# Appendix: Dynes–Fulton reconstruction of the supercurrent density

## 1. Model and statement of the result

A junction occupies $-W/2\le x\le W/2$ and carries the supercurrent $J(x)\sin\varphi(x)$ per unit length. The function $J$ is real, piecewise continuously differentiable and independent of the magnetic field. It vanishes outside the junction and has nonzero values $J_L$ and $J_R$ at the left and right edges. Negative $J$ describes a section with an intrinsic phase shift of $\pi$. Such a function serves here as a model of a faceted grain boundary in YBa$_2$Cu$_3$O$_7$; no measured property of that material enters.

We neglect the field of the junction current and assume that the applied field $B$ imposes the linear phase $\varphi=\varphi_0+\beta x$. Here $\beta=2\pi Bd/\Phi_0$, with $\Phi_0=h/2e$ and a constant magnetic thickness $d$. The total current is $\mathrm{Im}[e^{i\varphi_0}F(\beta)]$, and its maximum over $\varphi_0$ is

$$I_c(\beta)=|F(\beta)|,\qquad F(\beta)=\int_{-W/2}^{W/2}J(x)\,e^{i\beta x}\,dx. \tag{A1}$$

Compact support makes $F$ an entire function. For real $\beta$ we have $F(-\beta)=F(\beta)^*$, so $I_c$ is even. We assume $I_0=F(0)\ne0$ and fix the overall sign of $J$ by $I_0>0$. With $s=x+W/2$ measured from the left edge and $j(s)=J(x)$, define

$$G(\beta)=e^{i\beta W/2}F(\beta)=\int_0^W j(s)\,e^{i\beta s}\,ds=I_c(\beta)\,e^{i\theta(\beta)}, \tag{A2}$$

where the last form holds for real $\beta$ and $\theta(0)=0$. The profile is called *minimum phase* if $G$ has no zeros in $\mathrm{Im}\,\beta>0$.

The Hilbert transform of an even function $f$ is, for $\beta>0$,

$$\mathcal H[f](\beta)=\frac1\pi\,\mathrm P\!\!\int_{-\infty}^{\infty}\frac{f(b)\,db}{\beta-b}=\frac{2\beta}{\pi}\int_0^\infty\frac{f(b)-f(\beta)}{\beta^2-b^2}\,db. \tag{A3}$$

The principal value is also taken symmetrically at infinity. The second form follows by folding the negative axis onto the positive one and using $\mathrm P\!\int_0^\infty db/(\beta^2-b^2)=0$. A constant has zero transform, so the unit of $I_c$ drops out of $\mathcal H[\ln I_c]$.

Splitting $J=J_e+J_o$ into even and odd parts gives $F=F_e+iF_o$, with

$$F_e=\int J_e\cos\beta x\,dx,\qquad F_o=\int J_o\sin\beta x\,dx. \tag{A4}$$

The result has three parts.

**I. Autocorrelation.** The pattern $I_c(\beta)$ carries the same information as

$$C(\xi)=\int J(x)J(x+\xi)\,dx=\frac1{2\pi}\int_{-\infty}^{\infty}I_c^2(\beta)\,e^{-i\beta\xi}\,d\beta. \tag{A5}$$

**II. Minimum phase.** For a minimum-phase profile that meets the premises of either route below,

$$\theta=\mathcal H[\ln I_c],\qquad J(x)=\frac1\pi\int_0^\infty I_c(\beta)\cos\!\Big[\theta(\beta)-\beta\Big(x+\frac W2\Big)\Big]d\beta. \tag{A6}$$

The second formula is the Fourier inversion of (A2) at points where $J$ is continuous, so the first is the one to be proved.

**III. Nearly even profile.** Let $J$ be continuously differentiable on the whole closed interval, or constant on each of a set of facets of equal width. Let $J_o$ be a fixed function times a small parameter $\varepsilon$, and let $J_e(W/2)\ne0$. Suppose that all zeros of $F_e$ in the complex plane are real and simple. Denote them by $\pm\beta_n$, with $0<\beta_1<\beta_2<\dots$, and put $\beta_0=0$. Then, at fixed $\beta$ inside a lobe,

$$F_e(\beta)=(-1)^nI_c(\beta)+O(\varepsilon^2),\qquad \beta_n<\beta<\beta_{n+1}, \tag{A7}$$

and

$$\frac{F_o(\beta)}{F_e(\beta)}=\sum_{n\ge1}\frac{2\beta\,r_n}{\beta^2-\beta_n^2},\qquad r_n=\frac{F_o(\beta_n)}{F_e'(\beta_n)}=\sigma_n\frac{I_c(\beta_n)}{|F_e'(\beta_n)|}. \tag{A8}$$

To leading order, $\beta_n$ and $I_c(\beta_n)$ are the positions and heights of the minima. The heights leave the signs $\sigma_n=\pm1$ open, and minimum phase selects $\sigma_n=+1$. The profile follows from $J_e=\pi^{-1}\int_0^\infty F_e\cos\beta x\,d\beta$ and $J_o=\pi^{-1}\int_0^\infty F_o\sin\beta x\,d\beta$.

## 2. First route: contour integration

In this section $J$ is continuously differentiable on the whole closed interval.

### Autocorrelation

Multiplying (A1) by its complex conjugate and putting $\xi=x'-x$ gives

$$I_c^2(\beta)=\iint J(x)J(x')\,e^{i\beta(x'-x)}\,dx\,dx'=\int C(\xi)\,e^{i\beta\xi}\,d\xi .$$

Fourier inversion yields (A5), so each of $I_c$ and $C$ determines the other. The function $C$ vanishes for $|\xi|\ge W$ and behaves as $J_LJ_R(W-|\xi|)$ just inside that range. The pattern therefore fixes the width. It does not fix $J$, since the mirror image $J(-x)$ has the same $C$.

### Phase

Assume that $G$ has no zeros in the closed half-plane $\mathrm{Im}\,\beta\ge0$ and that $|J_L|>|J_R|$. The half-plane is simply connected, so $L(\beta)=\ln[G(\beta)/I_0]$ has an analytic branch there with $L(0)=0$. On the real axis,

$$L(\beta)=\ln\frac{I_c(\beta)}{I_0}+i\theta(\beta),\qquad L(-\beta)=L(\beta)^* .$$

To bound $L$ at infinity, integrate (A2) by parts:

$$-i\beta\,G(\beta)=J_L-J_R\,e^{i\beta W}+\int_0^W j'(s)\,e^{i\beta s}\,ds. \tag{A9}$$

In the closed upper half-plane $|e^{i\beta W}|\le1$, and the integral tends uniformly to zero as $|\beta|\to\infty$ by the Riemann–Lebesgue lemma. For large $|\beta|$ the right side thus stays in a disc that is centred on $J_L$ and excludes the origin. Its logarithm is bounded, and $L$ grows as $\ln|\beta W|$. The logarithm of $F$ contains the additional term $-i\beta W/2$, which is why the argument is applied to $G$.

For real $\beta>0$, integrate $2\beta L(b)/(b^2-\beta^2)$ along the real $b$ axis, passing above the poles at $b=\pm\beta$, and close the path with an upper semicircle of radius $R$. No singularity is enclosed. The large arc contributes a term of order $R^{-1}\ln(RW)$, which vanishes in the limit. Each small clockwise semicircle contributes $-i\pi$ times the residue, and the residues are $L(\beta)$ and $-L(-\beta)$. Cauchy's theorem gives

$$\mathrm P\!\!\int_{-\infty}^{\infty}\frac{2\beta L(b)}{b^2-\beta^2}\,db=i\pi\,[L(\beta)-L(-\beta)]=-2\pi\,\theta(\beta).$$

The kernel is even in $b$, so the odd imaginary part of $L$ drops out. What remains is

$$\theta(\beta)=\frac{2\beta}{\pi}\,\mathrm P\!\!\int_0^\infty\frac{\ln[I_c(b)/I_0]}{\beta^2-b^2}\,db,$$

which is $\mathcal H[\ln I_c]$ by (A3). This proves II.

As an example, the assumed profile $j=J_Le^{-s/W}$ has $G=J_LW(1-e^{i\beta W-1})/(1-i\beta W)$. Its zeros lie at $\beta W=2\pi n-i$ with integer $n\ne0$, so it meets the premises. At $\beta W=2$, quadrature of (A3) gives $\theta=$ 0.825 rad, and the argument of $G$ is 0.825 rad.

### Nearly even profile

For real $\beta$, (A4) gives $I_c^2=F_e^2+F_o^2$, whence

$$0\le I_c-|F_e|=\frac{F_o^2}{I_c+|F_e|}\le\frac{F_o^2}{2|F_e|}.$$

The right side is of order $\varepsilon^2$ at a fixed point inside a lobe. Since $F_e(0)=I_0>0$ and $F_e$ changes sign at each simple zero, (A7) follows.

At a zero of $F_e$ we have $I_c(\beta_n)=|F_o(\beta_n)|$, which gives the second expression for $r_n$ in (A8). The neighbouring minimum of $I_c^2$ satisfies $F_eF_e'+F_oF_o'=0$. It is displaced from $\beta_n$ by $-F_oF_o'/F_e'^2$ to leading order, which is a shift of order $\varepsilon^2$. For $F_o(\beta_n)\ne0$ its height is therefore $|F_o(\beta_n)|+O(\varepsilon^3)$.

A second contour integral supplies $F_o$ between the minima. Integration by parts in (A4) gives, for complex $b$,

$$bF_e(b)\simeq2J_e(W/2)\sin\frac{bW}2,\qquad bF_o(b)\simeq-2J_o(W/2)\cos\frac{bW}2,$$

with remainders that are $o(e^{|\mathrm{Im}\,b|W/2})$. On the circles $|b|=(2m+1)\pi/W$, with integer $m$, the modulus of the sine exceeds a fixed multiple of this exponential. The ratio $F_o/F_e$ is thus bounded on these circles for large $m$, and

$$\oint\frac{F_o(b)}{F_e(b)}\,\frac{2\beta\,db}{b^2-\beta^2}\to0\qquad(m\to\infty).$$

The ratio is odd, so the poles at $\pm\beta$ together give the residue $2F_o(\beta)/F_e(\beta)$. Each of the poles at $\pm\beta_n$ gives $2\beta r_n/(\beta_n^2-\beta^2)$. Setting the sum of all residues to zero yields (A8).

Near $\beta_n$ we have $F\simeq F_e'(\beta_n)(\beta-\beta_n+ir_n)$. The odd part therefore moves the zero to $\beta_n-ir_n$ at first order. Minimum phase excludes the upper half-plane and so requires $\sigma_n=+1$ wherever $r_n\ne0$.

For the assumed ramp $J=(I_0/W)(1-2\varepsilon x/W)$, with $u=\beta W/2$, the transforms are $F_e=I_0\sin u/u$ and $F_o=-\varepsilon I_0(\sin u-u\cos u)/u^2$. All $r_n$ equal $2\varepsilon/W$, and (A8) becomes the partial-fraction expansion of $\varepsilon(\cot u-1/u)$.

## 3. Second route: factorization of a facet polynomial

In this section the boundary consists of $N$ facets of equal width $a=W/N$. On facet $k=0,\dots,N-1$, counted from the left, $J$ has the constant value $J_k$. Integrating (A2) facet by facet gives

$$G(\beta)=\frac i\beta\,(1-w)P(w),\qquad P(w)=\sum_{k=0}^{N-1}J_kw^k,\qquad w=e^{i\beta a}. \tag{A10}$$

Real $\beta$ maps onto the unit circle, and $\mathrm{Im}\,\beta>0$ maps into its interior. Minimum phase therefore means that $P$ has no root with $|w|<1$.

### Autocorrelation

On the unit circle $P(w)^*=P(1/w)$, so

$$I_c^2=S^2(\beta)\,P(w)P(1/w)=S^2(\beta)\sum_{|m|<N}A_mw^m, \tag{A11}$$

where $S=2\sin(\beta a/2)/\beta$ and $A_m=\sum_kJ_kJ_{k+|m|}$. The function $S^2w^m$ is the Fourier transform of a triangle of height $a$ and half-width $a$ centred at $\xi=ma$. These triangles, weighted by $A_m$, add up to the piecewise linear function $C(\xi)$, with $C(ma)=aA_m$. This proves (A5).

The pattern thus determines $P(w)P(1/w)$, whose roots come in reciprocal pairs. It does not tell which member of a pair belongs to $P$. Indeed, on the unit circle

$$|w-w_n|=|1-w_n^*w|,$$

so replacing the factor $w-w_n$ by $1-w_n^*w$ moves a root $w_n$ to $1/w_n^*$ and leaves $I_c$ unchanged. Complex conjugate roots must be moved together to keep $J$ real.

By uniqueness of factorization, these moves generate all real $N$-facet profiles with the given pattern, up to the overall sign. If $M$ counts the real roots and conjugate pairs off the circle, there are at most $2^M$ such profiles with $I_0>0$. One of them, and no other, has no root inside the circle.

### Phase

For that profile, write

$$(1-w)P(w)=J_0\prod_{n=0}^{N-1}\Big(1-\frac w{w_n}\Big),\qquad w_0=1,\quad|w_n|\ge1 .$$

Here $J_0=P(0)$ is positive, because $P(1)=I_0/a>0$ and $P$ has no root between $0$ and $1$. Expanding the logarithm of each factor gives

$$\ln\frac{(1-w)P(w)}{J_0}=\sum_{m\ge1}c_mw^m,\qquad c_m=-\frac1m\sum_{n=0}^{N-1}w_n^{-m}. \tag{A12}$$

The $c_m$ are real, since the roots are real or occur in conjugate pairs. The series converges on the unit circle except at roots. For $\beta>0$, the real and imaginary parts of the logarithm of (A10) are then

$$\ln\frac{\beta I_c}{J_0}=\sum_{m\ge1}c_m\cos m\beta a,\qquad\theta=\frac\pi2+\sum_{m\ge1}c_m\sin m\beta a. \tag{A13}$$

For $0<\beta a<2\pi$ the root $w_0$ contributes $(\beta a-\pi)/2$ to the sine series. The contribution of the other roots vanishes as $\beta\to0$, so this branch obeys $\theta(0)=0$. It drops by $\pi$ at each simple real zero of $G$.

Modulus and phase are governed by the same coefficients $c_m$, and two real integrals turn this fact into (A6). First, for $\tau>0$,

$$\cos\tau b-\cos\tau\beta=2\sin\frac{\tau(\beta+b)}2\,\sin\frac{\tau(\beta-b)}2 .$$

Parseval's theorem for rectangular pulses gives

$$\int_{-\infty}^{\infty}\frac{\sin[\tau(\beta+b)/2]}{\beta+b}\,\frac{\sin[\tau(\beta-b)/2]}{\beta-b}\,db=\frac{\pi\sin\tau\beta}{2\beta},$$

so that (A3) yields $\mathcal H[\cos\tau b]=\sin\tau\beta$. Second, the substitution $b=\beta t$ gives

$$\mathcal H[-\ln|b|]=\frac2\pi\int_0^\infty\frac{\ln t}{t^2-1}\,dt=\frac4\pi\sum_{k\ge0}\frac1{(2k+1)^2}=\frac\pi2 .$$

The sum arises by mapping $t>1$ onto $t<1$ and expanding the denominator.

Applying $\mathcal H$ term by term to $\ln I_c$ in (A13) now reproduces $\theta$, including the constant $\pi/2$. To justify the interchange, replace $w$ by $\rho w$ with $\rho<1$ in (A12), which makes the series converge geometrically. The logarithmic singularities at real zeros are integrable, so dominated convergence permits $\rho\to1$ at every $\beta$ with $I_c(\beta)\ne0$. This proves II.

### Nearly even profile

Write $P=P_e+P_o$, with coefficients $J_k^{e,o}=(J_k\pm J_{N-1-k})/2$. Applying (A10) to each part gives $P_o/P_e=iF_o/F_e$. Under the premises of III, $P_e$ has $N-1$ simple roots $v_n=e^{i\beta_na}$ on the unit circle. Its factorized form gives

$$F_e=I_0\,\frac{\sin(\beta a/2)}{\beta a/2}\prod_{n=1}^{N-1}\frac{\sin[(\beta_n-\beta)a/2]}{\sin(\beta_na/2)} .$$

One factor changes sign at each zero. Moreover $I_c=|F_e|\,|1+P_o/P_e|$, where the ratio is imaginary and of order $\varepsilon$. Together these facts give (A7).

Near $v_n$ we have $w-v_n\simeq iav_n(\beta-\beta_n)$, so the rational function $P_o/P_e$ has the residue $-av_nr_n$ there. Its partial-fraction decomposition can be written as

$$\frac{P_o}{P_e}=K-\frac a2\sum_{n=1}^{N-1}r_n\frac{w+v_n}{w-v_n}.$$

The values at $w=0$ and $w=\infty$ are $J_0^o/J_0^e$ and $-J_0^o/J_0^e$. They are opposite, which forces $K=0$. On the unit circle this leaves

$$\frac{F_o}{F_e}=\frac a2\sum_{n=1}^{N-1}r_n\cot\frac{(\beta-\beta_n)a}2. \tag{A14}$$

Insert the symmetrically summed expansion $(a/2)\cot(ay/2)=\sum_m(y-2\pi m/a)^{-1}$, and pair the poles at $\pm\beta_n$. The result is the series in (A8). The zeros at nonzero multiples of $2\pi/a$ are shared by $F_e$ and $F_o$ and have $r_n=0$.

Solving $P_o/P_e=-1$ near $v_n$ puts the root of $P$ at $w_n=v_n(1+ar_n)+O(\varepsilon^2)$. The factor $|w-w_n|$ then gives, to leading order near the minimum,

$$I_c\simeq|F_e'(\beta_n)|\sqrt{(\beta-\beta_n)^2+r_n^2}.$$

The height of the minimum fixes $|r_n|$, as stated in (A8). The move $w_n\to1/w_n^*$ reverses $r_n$ at first order and preserves the whole pattern, so the signs cannot be read from $I_c$. Conjugate roots share one sign, which leaves at most $\lfloor N/2\rfloor$ free signs. The minimum-phase condition $|w_n|\ge1$ selects $\sigma_n=+1$.

## 4. Two model grain boundaries

The facet values in this section are assumed model parameters, expressed in an arbitrary unit $J_u$.

**A boundary with one $\pi$ facet.** The profile $(-3,4,4)J_u$ has $P=J_u(2w-1)(2w+3)$, with one root inside the circle. Replacing $2w-1$ by $2-w$ gives the minimum-phase profile $(6,1,-2)J_u$. Both profiles and their mirror images have $(A_0,A_1,A_2)=(41,4,-12)J_u^2$ and hence the same pattern.

By (A12), the minimum-phase polynomial is $J_0\exp\sum_mg_mw^m$ with $g_m=c_m+1/m$. Here $\ln J_0$ is the mean and the $g_m$ are the cosine coefficients of $\ln|P|=\ln(I_c/|S|)$. Expanding the exponential gives $J_1=g_1J_0$ and $J_2=(g_2+g_1^2/2)J_0$.

Quadrature of the pattern of $(-3,4,4)J_u$ yields $g_1=$ 0.167 and $g_2=$ −0.347. The reconstructed facet values are 6, 1 and −2 in units of $J_u$. The reconstruction thus returns the minimum-phase partner, whose $\pi$ facet lies at the opposite end.

**A nearly uniform boundary.** Take $N=5$ and $J_k=J_u(1-\varepsilon\nu_k)$, with $\nu_k=k-2$ and the assumed value $\varepsilon=$ 0.05. The even part is uniform, so $\beta_na=2\pi n/5$ and $F_e'(\beta_n)$ has the sign $(-1)^n$. The odd transform is $F_o=S\sum_kJ_k^o\sin(\nu_k\beta a)$. The sines for $n=1,2$ are orthogonal over the five facets, each with squared norm $5/2$, and so

$$J_k^o=\frac25\sum_{n=1}^2(-1)^n\sigma_n\frac{I_c(\beta_n)}{S(\beta_n)}\sin(\nu_k\beta_na). \tag{A15}$$

The first two minima of the pattern lie at $\beta a=$ 1.260 and 2.515, while the zeros of $F_e$ lie at 1.257 and 2.513. The heights of the minima, divided by $I_0$, are 0.0397 and 0.0199. Using these heights for $I_c(\beta_n)$ in (A15) and adding the uniform even part gives the following values of $J_k/J_u$.

| $(\sigma_1,\sigma_2)$ | $k=0$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|---|
| $(+,+)$ | 1.100 | 1.050 | 1.000 | 0.950 | 0.900 |
| $(+,-)$ | 1.000 | 1.112 | 1.000 | 0.888 | 1.000 |

The first row recovers the assumed odd part to within one percent. The second row is a different profile with the same $I_c(\beta_1)$ and $I_c(\beta_2)$. The other two sign choices give the mirror images.

The normalized critical current $I_c/I_0$ of the assumed five-facet profile with $\varepsilon=$ 0.05 is plotted against $\beta a$ around its first two minima, together with the signed transforms $F_e/I_0$ and $F_o/I_0$. Inside the lobes the pattern stays close to $|F_e|$, while at $\beta_1$ and $\beta_2$, where $F_e$ crosses zero, the odd part alone remains and lifts the minima to 0.0397 and 0.0199. At both crossings $F_o$ has the sign of the slope of $F_e$, so that $\sigma_1=\sigma_2=+1$, which the pattern alone does not reveal.

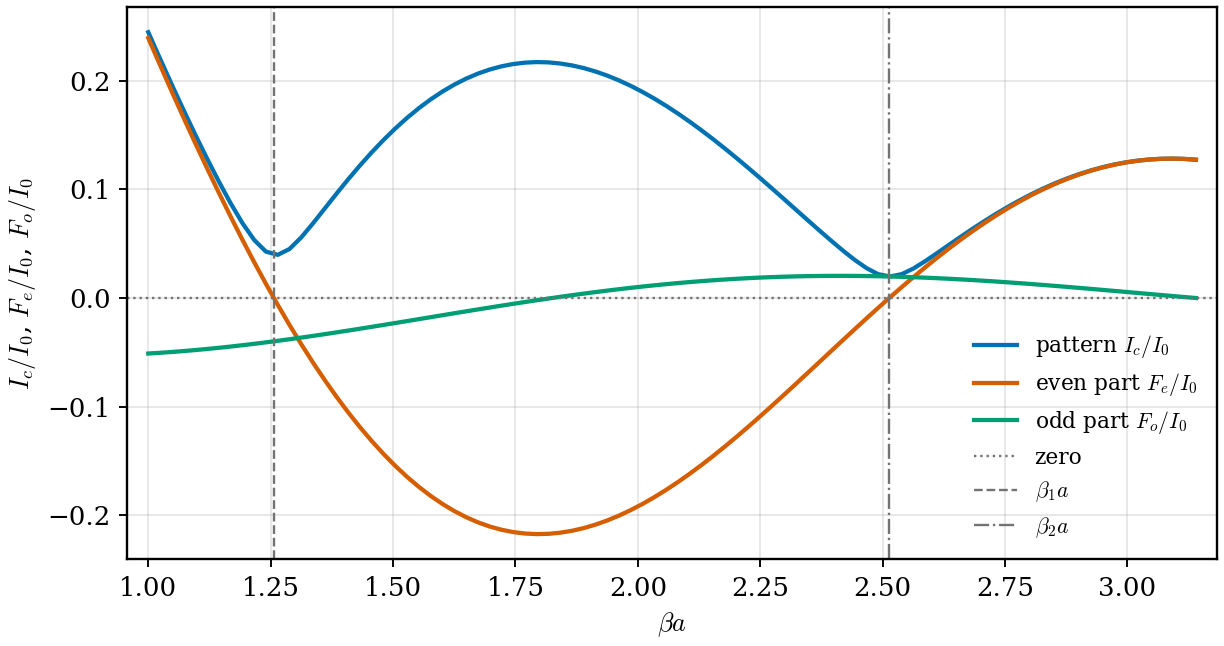

## 5. What each route assumes

**Shared premises.** Both routes start from (A1). They assume a local sinusoidal current–phase relation, a real and field-independent $J$ of compact support, a phase linear in $x$, and $I_0\ne0$.

**Contour integration.** This route assumes a continuously differentiable profile. It admits sign changes but no steps inside the junction, and it needs no facet geometry. For II it requires $G$ to have no zeros on or above the real axis, so that the logarithm is analytic. It also requires $|J_L|>|J_R|$, which bounds the contribution of the large arc. Its input is $I_c$ on the whole positive $\beta$ axis.

**Factorization.** This route assumes constant current density on facets of one known width. It admits steps, real zeros and any ratio of the edge values compatible with the root condition, and it lists all facet profiles that share a pattern. Since $|P|^2$ is even and periodic in $\beta a$, the range $0\le\beta a\le\pi$ suffices as input. Every such profile has real zeros at nonzero multiples of $2\pi/a$, so the two routes prove II for disjoint classes of profiles.

**Minimum phase.** In both routes this is information beyond the pattern, as the three-facet example shows. A sufficient condition is that $J$ be positive and nonincreasing from left to right. In the first route, $J_L=J_R+\int|j'|\,ds$ then holds, and the last two terms of (A9) cannot cancel $J_L$ when $\mathrm{Im}\,\beta>0$. In the second route, with $J_N=0$,

$$(1-w)P(w)=J_0-\sum_{k=1}^N(J_{k-1}-J_k)\,w^k .$$

The coefficients in the sum are nonnegative and add up to $J_0$, which excludes a root with $|w|<1$.

**Nearly even profiles.** For III both routes replace minimum phase by a small odd part, a nonzero edge value of $J_e$, and real simple zeros of $F_e$. Evenness does not imply the last premise. The assumed even profile $(1,3,1)J_u$ has $F=J_uS(\beta)(3+2\cos\beta a)$, and its polynomial has the roots $(-3\pm\sqrt5)/2$, off the unit circle. Its pattern has a minimum at $\beta a=$ 3.32 with $I_c/I_0=$ 0.124, although $J_o=0$ and $F_e$ keeps its sign there. When the premises do hold, the lobes give the even part, and the nonzero minima give the odd part once one sign per minimum has been supplied.